# Where does the cubic term in the LMTO potential function come from?

## Question

I use linear muffin-tin orbitals (LMTO) in the atomic-sphere approximation (ASA), and I want silicon conduction states lying 1 Ry above the linearisation energy $E_\nu$. In the orthogonal representation my potential function is $(E-C)/\Delta$, which gives me second-order eigenvalues $E_2$. I am told to add $p(E-E_\nu)^3$ to the numerator, with $p=\langle\dot\phi^2\rangle$.

Why is there no quadratic term, why is the cubic coefficient a norm, and in what sense is $p^{-1/2}$ the linear window? I would like two independent derivations, with the premises of each.

## Answer

With $\epsilon=E-E_\nu$, the potential function of each channel is

$$P^\gamma(E)=\frac{E-C+p\,\epsilon^3}{\Delta}+O(\epsilon^4),\tag{1}$$

and with $x=E_2-E_\nu$, an isolated level lies at

$$E=E_2-\bar p\,x^3+O(x^4),\qquad \bar p=\sum_L|u_L|^2p_L.\tag{2}$$

Here $|u_L|^2$ is the weight of channel $L$ in the second-order eigenvector. If the state occupies one channel, or if its channels share the same $p$, then $\bar p=p$.

The first route expands the partial wave in energy, obtains (1) and deduces (2). The second evaluates a Rayleigh quotient, obtains (2) and deduces (1).

### Definitions common to both routes

Energies are in rydbergs and lengths in bohrs, so the kinetic operator is $-\nabla^2$. All spheres have radius $s$. Each holds a real, spherical, energy-independent potential $v(r)$, no more singular than $1/r$. A channel $L$ is a site together with $l$ and $m$. We keep finitely many channels per cell, give them a common $E_\nu$, and drop the index when a single channel is meant.

The radial Hamiltonian is

$$H=-\frac1{r^2}\frac{d}{dr}r^2\frac{d}{dr}+\frac{l(l+1)}{r^2}+v(r).$$

Define $\langle f|g\rangle=\int_0^s f^*g\,r^2dr$ and the Wronskian $W\{f,g\}=s^2(f^*g'-f^{*\prime}g)$ at $r=s$. For regular functions, integration by parts gives Green's identity,

$$\langle Hf|g\rangle-\langle f|Hg\rangle=W\{f,g\}.\tag{3}$$

Let $\phi(E)$ be the real regular solution at energy $E$, normalised to one in the sphere. Write $\phi,\dot\phi,\ddot\phi$ for this function and its energy derivatives at $E_\nu$. Differentiating the radial equation and the normalisation gives

$$(H-E_\nu)\phi=0,\qquad (H-E_\nu)\dot\phi=\phi,\qquad \langle\phi|\dot\phi\rangle=0.\tag{4}$$

Equations (3) and (4) imply $W\{\dot\phi,\phi\}=1$. The parameter $p=\langle\dot\phi|\dot\phi\rangle$ is positive and has the dimension of an inverse energy squared.

**The crystal.** Write $f\simeq g$ when two functions have equal value and slope at $r=s$. The ASA envelope functions are $K=(r/s)^{-l-1}$ and $J=(r/s)^l/[2(2l+1)]$. For a real screening constant $\gamma$ in each channel, put $J^\gamma=J-\gamma K$, so that $W\{K,J^\gamma\}=s/2$. A Bloch state is a set of regular radial functions $\psi_L$ obeying

$$\psi_L\simeq a_LK-b_LJ^\gamma,\qquad b=S^\gamma a.\tag{5}$$

The matrix $S^\gamma=S^0(1-\gamma S^0)^{-1}$ is built from the Hermitian, energy-independent structure constants $S^0(\mathbf k)$ and is itself Hermitian. Taking Wronskians in (5) gives $a=-(2/s)W\{J^\gamma,\psi\}$ and $b=-(2/s)W\{K,\psi\}$. The potential function is the ratio $b/a$ for the partial wave:

$$P^\gamma(E)=\frac{W\{K,\phi(E)\}}{W\{J^\gamma,\phi(E)\}}.$$

The levels therefore solve $[P^\gamma(E)-S^\gamma]a=0$, with $P^\gamma$ diagonal.

**The orthogonal representation.** Put $w=W\{K,\dot\phi\}$ and choose $\gamma=W\{J,\dot\phi\}/w$. Then $W\{J^\gamma,\dot\phi\}=0$, so $J^\gamma\simeq(s/2w)\dot\phi$ and $W\{J^\gamma,\phi\}=s/2w$. For any real $\omega$, the function $\phi+\omega\dot\phi$ consequently has

$$a=-\frac1w,\qquad \frac ba=\frac{E_\nu+\omega-C}{\Delta},\tag{6}$$

where

$$C=E_\nu-\frac{W\{K,\phi\}}{w},\qquad \Delta=\frac{s}{2w^2}>0.$$

The second-order eigenvalue $E_2=E_\nu+x$ is defined by

$$hu=xu,\qquad h=C-E_\nu+\Delta^{1/2}S^\gamma\Delta^{1/2},\qquad u^\dagger u=1.\tag{7}$$

This is the level condition with $P^\gamma$ replaced by $(E-C)/\Delta$ and $a\propto\Delta^{1/2}u$. Orders in $\epsilon$ or $x$ refer to the limit in which $E_\nu$ approaches the level at fixed potential.

### Route 1: Green's identity and a Taylor series

**Match the partial wave.** Choose $\omega(E)$ so that $\phi+\omega\dot\phi$ has the same logarithmic derivative at $s$ as $\phi(E)$. Their Wronskian then vanishes, and they have the same $b/a$. By (6),

$$\omega(E)=-\frac{W\{\phi,\phi(E)\}}{W\{\dot\phi,\phi(E)\}},\qquad P^\gamma(E)=\frac{E_\nu+\omega(E)-C}{\Delta}.\tag{8}$$

Nothing has been truncated in (8).

**Turn the Wronskians into overlaps.** Let $A=\langle\phi|\phi(E)\rangle$ and $B=\langle\dot\phi|\phi(E)\rangle$. Equations (3) and (4), with $H\phi(E)=E\phi(E)$, give

$$W\{\phi,\phi(E)\}=-\epsilon A,\qquad W\{\dot\phi,\phi(E)\}=A-\epsilon B.$$

Hence

$$\omega=\frac{\epsilon}{1-\epsilon B/A}.\tag{9}$$

**Expand.** Insert $\phi(E)=\phi+\epsilon\dot\phi+\tfrac12\epsilon^2\ddot\phi+O(\epsilon^3)$ and define $q=\langle\dot\phi|\ddot\phi\rangle$. Because $\langle\phi|\dot\phi\rangle=0$,

$$A=1+O(\epsilon^2),\qquad B=p\,\epsilon+\tfrac12q\,\epsilon^2+O(\epsilon^3).$$

The denominator of (9) is $1-p\epsilon^2-\tfrac12q\epsilon^3+O(\epsilon^4)$, so

$$\omega=\epsilon+p\,\epsilon^3+\tfrac12q\,\epsilon^4+O(\epsilon^5).\tag{10}$$

Substitution in (8) proves (1).

The quadratic term is absent for two reasons: the choice of $\gamma$ makes $P^\gamma$ linear in $\omega$, and the $\epsilon^2$ coefficient of $\omega$ is $\langle\dot\phi|\phi\rangle$, which normalisation sets to zero. The cubic coefficient is a norm because it is the slope of $B$ at $E_\nu$.

**Find the level.** With (8) and $a=\Delta^{1/2}y$, the level condition becomes $hy=\omega(E)y$, where $\omega$ is the diagonal matrix of the $\omega_L$. By (10),

$$\left[h-\epsilon^3\,\mathrm{diag}(p_L)+O(\epsilon^4)\right]y=\epsilon\,y.$$

For a simple eigenvalue $x$ of $h$, first-order perturbation theory gives $\epsilon=x-\bar p\,\epsilon^3+O(\epsilon^4)$. Since $\epsilon=x+O(x^3)$, replacing $\epsilon^3$ by $x^3$ changes the right side at fifth order. This proves (2).

By the same inversion, the zero of $P^\gamma$ lies at $C-p(C-E_\nu)^3$ to third order in $C-E_\nu$. The $C$ in (1) is thus the second-order band centre.

### Route 2: a Rayleigh quotient and its variance

**Set up a self-adjoint problem.** Regard $H$ as acting on all channels at once, with (5) as its boundary condition. For two functions obeying (5), with coefficient vectors $a$ and $\tilde a$, the surface terms in (3) sum to

$$\frac s2\left[(S^\gamma a)^\dagger\tilde a-a^\dagger S^\gamma\tilde a\right]=0.$$

Since (5) imposes one condition per channel and cancels the surface term, $H$ is self-adjoint. Its eigenvalues are the ASA levels.

**Build an admissible trial state.** From a solution of (7), form

$$\Psi_L=-\operatorname{sgn}(w_L)\,u_L\,(\phi_L+x\dot\phi_L).$$

By (6), this state has $a=\sqrt{2/s}\,\Delta^{1/2}u$ and $b=(E_\nu+x-C)\Delta^{-1}a$. Equation (7) is then the statement $b=S^\gamma a$, so $\Psi$ obeys the boundary condition.

**Take its moments.** By (4), $(H-E_\nu)(\phi+x\dot\phi)=x\phi$. Summing over channels and using $\langle\phi|\dot\phi\rangle=0$ gives

$$\langle\Psi|\Psi\rangle=1+\bar p\,x^2,\qquad \langle\Psi|H-E_\nu|\Psi\rangle=x,\qquad \|(H-E_\nu)\Psi\|^2=x^2.$$

The mean energy $E_R$ and the variance $\sigma^2$ of the normalised state are therefore

$$E_R=E_\nu+\frac{x}{1+\bar p\,x^2},\tag{11}$$

$$\sigma^2=\frac{x^2}{1+\bar p\,x^2}-\frac{x^2}{(1+\bar p\,x^2)^2}=\frac{\bar p\,x^4}{(1+\bar p\,x^2)^2}.$$

In this route $p$ enters as the extra norm carried by $\dot\phi$, which the second-order problem (7) omits.

**Bound the error.** The Kato–Temple inequality applies to a self-adjoint operator and a trial state in its domain. If the interval $(E_R-G,\,E_R+G)$, with $G>\sigma$, contains a single level $E$, then

$$|E-E_R|\le\frac{\sigma^2}{G}\le\frac{\bar p\,x^4}{G}.\tag{12}$$

For an isolated level, $G$ can be held fixed as $x\to0$. Thus $E=E_R+O(x^4)$, and expanding (11) gives $E=E_\nu+x-\bar p\,x^3+O(x^4)$. This proves (2).

**Recover the potential function.** Apply this result to a single channel, with $S^\gamma$ an adjustable real number. Then $h$ is the number $x$, and the level obeys

$$P^\gamma(E)=S^\gamma=\frac{E_\nu+x-C}{\Delta}.$$

This is a Sturm–Liouville problem, whose levels are discrete and simple. As $x\to0$ its boundary condition tends to the one obeyed by $\phi$, so one level tends to $E_\nu$ and remains isolated. For that level $\epsilon=x-px^3+O(x^4)$, with inverse $x=\epsilon+p\epsilon^3+O(\epsilon^4)$. Inserting the inverse above proves (1).

### The window

The correction in (2), relative to $x$, is $\bar p\,x^2$. This is the dimensionless small parameter, and it equals the ratio of the $\dot\phi$ weight to the $\phi$ weight in $\Psi$. Keeping it below a tolerance $\delta$ requires

$$|E_2-E_\nu|<\sqrt\delta\;\bar p^{\,-1/2}.$$

At $|x|=\bar p^{\,-1/2}$ the cubic term is as large as the linear one. At the same point, $|E_R-E_\nu|$ in (11) reaches its maximum, $\tfrac12\bar p^{\,-1/2}$. So $p^{-1/2}$ sets the scale of the window, and the tolerance sets the usable fraction of it.

### A level 1 Ry above the linearisation energy

For your conduction states, take a model sphere with an assumed radius of 2.5 bohr, an assumed flat potential $v=0$, and $E_\nu$ assumed to lie at that floor, $E_\nu=0$. The following numbers belong to this model and not to silicon.

The partial wave is proportional to the spherical Bessel function $j_l(r\sqrt E)$, and hence to $r^l[1-Er^2/(4l+6)+\dots]$. Normalising and differentiating gives

$$\phi=\sqrt{\frac{2l+3}{s^{2l+3}}}\;r^l,\qquad \dot\phi=\frac{\phi}{2(2l+3)}\left(\frac{2l+3}{2l+5}\,s^2-r^2\right),$$

$$p_l=\frac{s^4}{(2l+3)(2l+5)^2(2l+7)}.$$

With $z=s\sqrt E$, the matching condition (8) becomes

$$\omega(E)=\frac{2l+3}{s^2}\left[\frac{j_l(z)}{z\,j_{l+1}(z)}+\frac1{2l+5}\right]^{-1}.\tag{13}$$

For each $l$, take the single-channel boundary condition that puts the level at $E=$ 1 Ry. Its second-order eigenvalue is $E_2=\omega(E)$, and the corrected value is $E_3=E_2-p_lE_2^3$.

| $l$ | $p_l$ (Ry⁻²) | $p_l^{-1/2}$ (Ry) | $E_2-E$ (eV) | $E_3-E$ (eV) | $E_R-E$ (eV) |
|---|---|---|---|---|---|
| 0 | 0.0744 | 3.67 | 1.58 | 0.172 | 0.292 |
| 1 | 0.0177 | 7.51 | 0.295 | 0.0380 | 0.0426 |
| 2 | 0.00626 | 12.6 | 0.0962 | 0.00921 | 0.00976 |

The level lies within $p_l^{-1/2}$ in all three channels, and the cubic correction reduces each error by more than a factor of five. For $l=0$, a tolerance $\delta=$ 0.01 confines $x$ to 0.367 Ry, so this level is outside that tighter window.

How fast does each error grow as the level moves away from $E_\nu$? The plot shows the three $l=0$ errors on logarithmic axes for the same sphere, $s=$ 2.5 bohr with $v=0$ and $E_\nu=0$, and marks the edge of the window for $\delta=$ 0.01. Near $E_\nu$ the error of $E_2$ grows as $\epsilon^3$ and those of $E_3$ and $E_R$ as $\epsilon^4$, so well inside the window the correction gains a larger factor the closer the level lies to $E_\nu$.

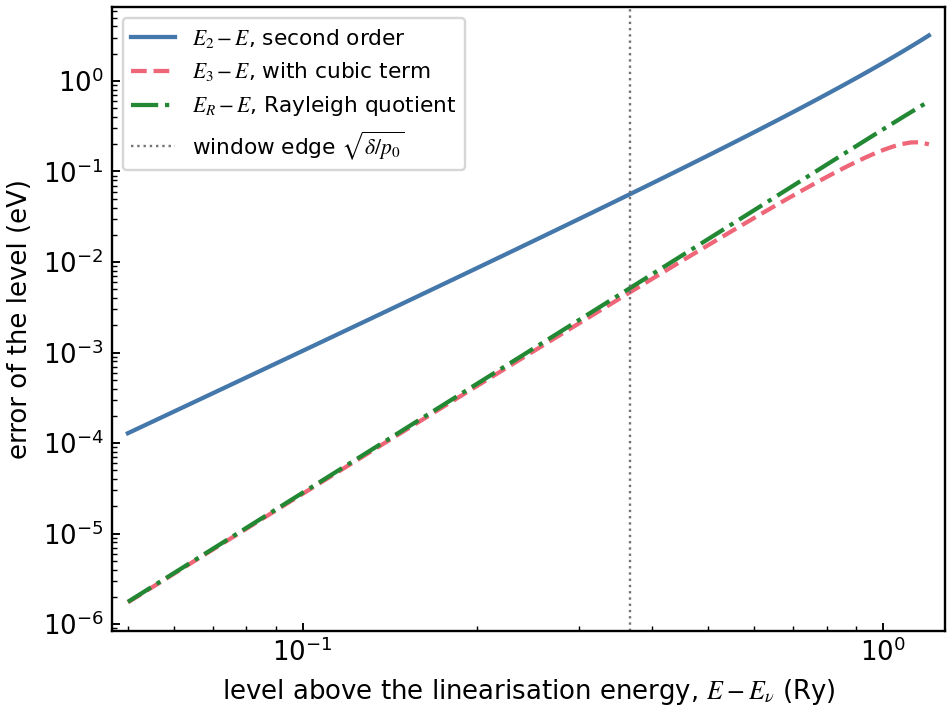

The $l=0$ state is nodeless and therefore the lowest for its boundary condition. The next level lies at 4.46 Ry, which allows $G=$ 3.43 Ry. The bound $\sigma^2/G$ is then 0.383 eV, against the actual Rayleigh error of 0.292 eV.

### What each route assumes

**Both routes** use a nonrelativistic, energy-independent spherical potential, partial waves normalised in the sphere, and a common $E_\nu$. They need $w\ne0$ and an invertible $1-\gamma S^0$. The $E$ in (2) is a level of the ASA problem (5), with the chosen channels.

**Route 1** assumes that $\epsilon$ lies within the radius of convergence of (10). That radius is the distance to the nearest pole of $\omega$, where $W\{\dot\phi,\phi(E)\}=0$. In the model, (13) has an $l=0$ pole at 2.18 Ry, below $p_0^{-1/2}=$ 3.67 Ry, so lying within $p^{-1/2}$ does not ensure convergence. The derivation of (1) involves a single sphere and no property of the structure constants. The step to (2) assumes a simple eigenvalue of $h$. This route supplies the fourth-order coefficient of $\omega$, $q/2$, which requires $\ddot\phi$.

**Route 2** uses $\phi$ and $\dot\phi$ through (4), with no Taylor series for $\phi(E)$. It assumes a Hermitian, energy-independent $S^\gamma$, so that $H$ is self-adjoint, and a level separated from the others in the sense $G>\sigma$. It supplies the bound (12) at finite $x$. Since that bound is of order $x^4$, it establishes the expansion of (11) as that of the level through the cubic term and leaves the fourth-order coefficient undetermined.